INVERSE PROBLEM: CAN THIS GUIDE GIVE PARAMETRIC GAIN?

Data

A model guide with a hydrogenated amorphous silicon core carries a pump at λ = 1550 nm. The readings below were made for this exercise and rounded as data are. The results belong to the model guide.

P₀: pump power just inside the input.
q: transmission at low power divided by transmission at P₀.
φ: nonlinear phase of the pump at the output, relative to low power.

P₀ = 0.25 W: q = 1.094, φ = 1.08 rad
P₀ = 0.50 W: q = 1.176, φ = 1.99 rad
P₀ = 1.00 W: q = 1.363, φ = 3.76 rad

Standard errors: σ_q = 0.005 and σ_φ = 0.05 rad for each reading, all independent.
Guide length L = 1.0 cm; low-power transmission of the guide itself T₀ = 0.50; assumed effective area A = 100000 nm².
The power scale, A and the effective length together carry an independent relative error ε = 6 % (standard error), common to all readings.

Find the two-photon coefficient b, the Kerr coefficient n₂ and the figure of merit F = n₂/(bλ). Decide whether a weak signal can gain more from the pump than it loses by cross two-photon absorption.

Premises and conventions

- Intensity I changes the index by n₂I, with n₂ > 0. A single beam loses dI/dz = −bI² by two-photon absorption.
- Pump, signal and idler share one polarisation, one mode area A and the same n₂, b and linear loss α. Their relative frequency differences are neglected.
- Power is steady over the measured interval. Carrier absorption and carrier index are left out.
- Signal and idler are too weak to act on the pump.
- Envelopes E multiply exp(iβz − iωt), and |E|² is power.

Step 1: pump

Put γ = 2πn₂/(λA) and Γ = γ + (i/2)(b/A). Then

dE_p/dz = −(α/2)E_p + iΓ|E_p|²E_p,
dP/dz = −αP − (b/A)P².

The solution with P(0) = P₀ is

P(z) = P₀e^(−αz) / [1 + bP₀(1 − e^(−αz))/(αA)].

Dividing the low-power transmission T₀ = e^(−αL) by P(L)/P₀ gives

q = 1 + sP₀, s = bL_eff/A, L_eff = (1 − T₀)/α.

The phase is φ = γ∫P dz over the guide. Since ∫P dz = (A/b) ln q,

φ = r ln q, r = γA/b = 2πn₂/(bλ) = 2πF.

So F follows from phase and transmission ratio. Area, length and power scale cancel.

Step 2: gain bound

The signal obeys

dE_s/dz = −(α/2)E_s + iΓ(2|E_p|²E_s + E_p² E_i* e^(−iθ)), θ = ∫Δβ dz, Δβ = β_s + β_i − 2β_p,

and the idler obeys the same equation with s and i exchanged. Remove the pump phase and half of θ: E_j = a_j exp(iφ_p − iθ/2), where dφ_p/dz = γP. With K = Δβ + 2γP,

da_s/dz = (iK/2 − α/2 − bP/A)a_s + iΓP a_i*,
da_i*/dz = (−iK/2 − α/2 − bP/A)a_i* − iΓ*P a_s.

Let U = |a_s|² + |a_i|². Net gain here means growth of U. The K terms are anti-Hermitian and drop out of dU/dz. The remaining matrix is Hermitian, with larger eigenvalue

μ = P√(γ² + (b/A)²/4) − bP/A − α/2.

Hence dU/dz ≤ 2μU for any mismatch. Equality holds for K = 0 and the growing eigenvector, in which signal and idler have equal power. In terms of r,

2μ = m(b/A)P − α, m = −2 + √(1 + 4r²).

Gain over cross two-photon absorption requires m > 0, so 2r > √3:

F > √3/(4π) = 0.138.

P multiplies both competing terms, so more pump power cannot repair a smaller F. Nor can α = 0.

Step 3: fit

Least squares of q − 1 against P₀, through the origin:

s = Σ P₀(q − 1) / Σ P₀² = 0.362 1/W.

With f = ln(1 + sP₀), least squares of φ against f:

r = Σ φf / Σ f² = 12.2.

All six residuals are smaller than the standard errors of their readings. Inverting the definitions:

F = r/(2π) = 1.93
b = sA/L_eff = 5.01 × 10⁻¹² m/W
n₂ = rλb/(2π) = 1.50 × 10⁻¹⁷ m²/W

Step 4: errors, to first order

The q readings act through s:

σ_s = σ_q/√(Σ P₀²) = 0.0044 1/W.

The φ readings act on r at fixed s:

σ_r,φ = σ_φ/√(Σ f²) = 0.14.

But r also depends on s through f. With f′ = df/ds = P₀/(1 + sP₀), differentiating the quotient gives

r′ = dr/ds = (Σ φf′ − 2r Σ ff′)/Σ f² = −29.6 W.

The two sources are independent:

σ_r = √(σ_r,φ² + r′²σ_s²) = 0.19, σ_F = σ_r/(2π) = 0.030.

A common factor on the power scale divides s by that factor and leaves sP₀ and r unchanged. So ε is absent from σ_F. It enters b and n₂:

(σ_b/b)² = (σ_s/s)² + ε²,
(σ_n/n₂)² = (σ_r,φ/r)² + (1/s + r′/r)²σ_s² + ε².

The bracket appears because n₂ is proportional to the product rs. Numerically,

σ_b = 3.1 × 10⁻¹³ m/W, σ_n = 9.2 × 10⁻¹⁹ m²/W.

Step 5: verdict

F exceeds the bound by 60 standard errors σ_F. The model guide passes.

Linear loss adds a condition on power. Setting μ = 0 and using αL_eff = 1 − T₀,

P_min = (1 − T₀)/(sm) = 0.0619 W.

For P₀ = 0.50 W the pump leaves with 0.212 W, still above P_min. The growing pair therefore gains along the whole guide if K = 0 is kept locally, which means Δβ(z) = −2γP(z). The phase of Γ is constant, so the eigenvector stays fixed and the local rates add:

G = U(L)/U(0) = T₀ q^m = 20.4, with q = 1 + sP₀.

Pump power P₀ is varied in the plot of G = T₀q^m, with T₀ = 0.50 and s = 0.362 1/W held fixed and K = 0 kept locally at each power. For the fitted F, G rises through 1 at P₀ = 0.0872 W and reaches the value above at the marked P₀ = 0.50 W. For F at the bound, G stays at T₀ however strong the pump is.

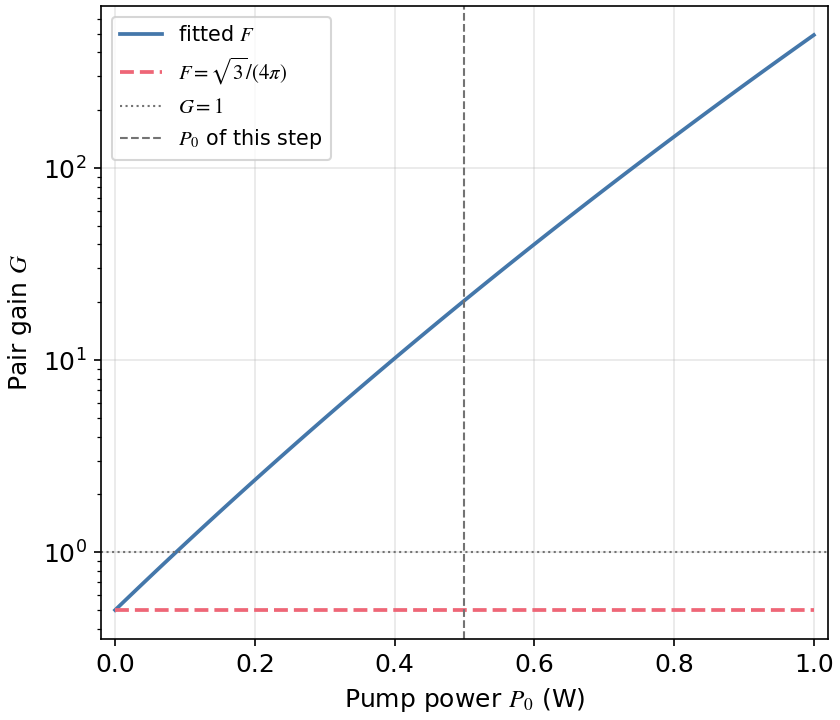

For fixed T₀ the error of ln G has two parts:

from q: [m f′ + f (dm/dr) r′]σ_s = −0.0016,
from φ: f (dm/dr) σ_r,φ = 0.046,
where dm/dr = 4r/√(1 + 4r²), and f, f′ are taken at this P₀.

In the first part the two terms have opposite signs, because r′ < 0. Its magnitude is below a tenth of the second part. Combined in quadrature, σ_G = 0.94. For this guide, better phase readings therefore sharpen the gain prediction more than equally improved transmission readings.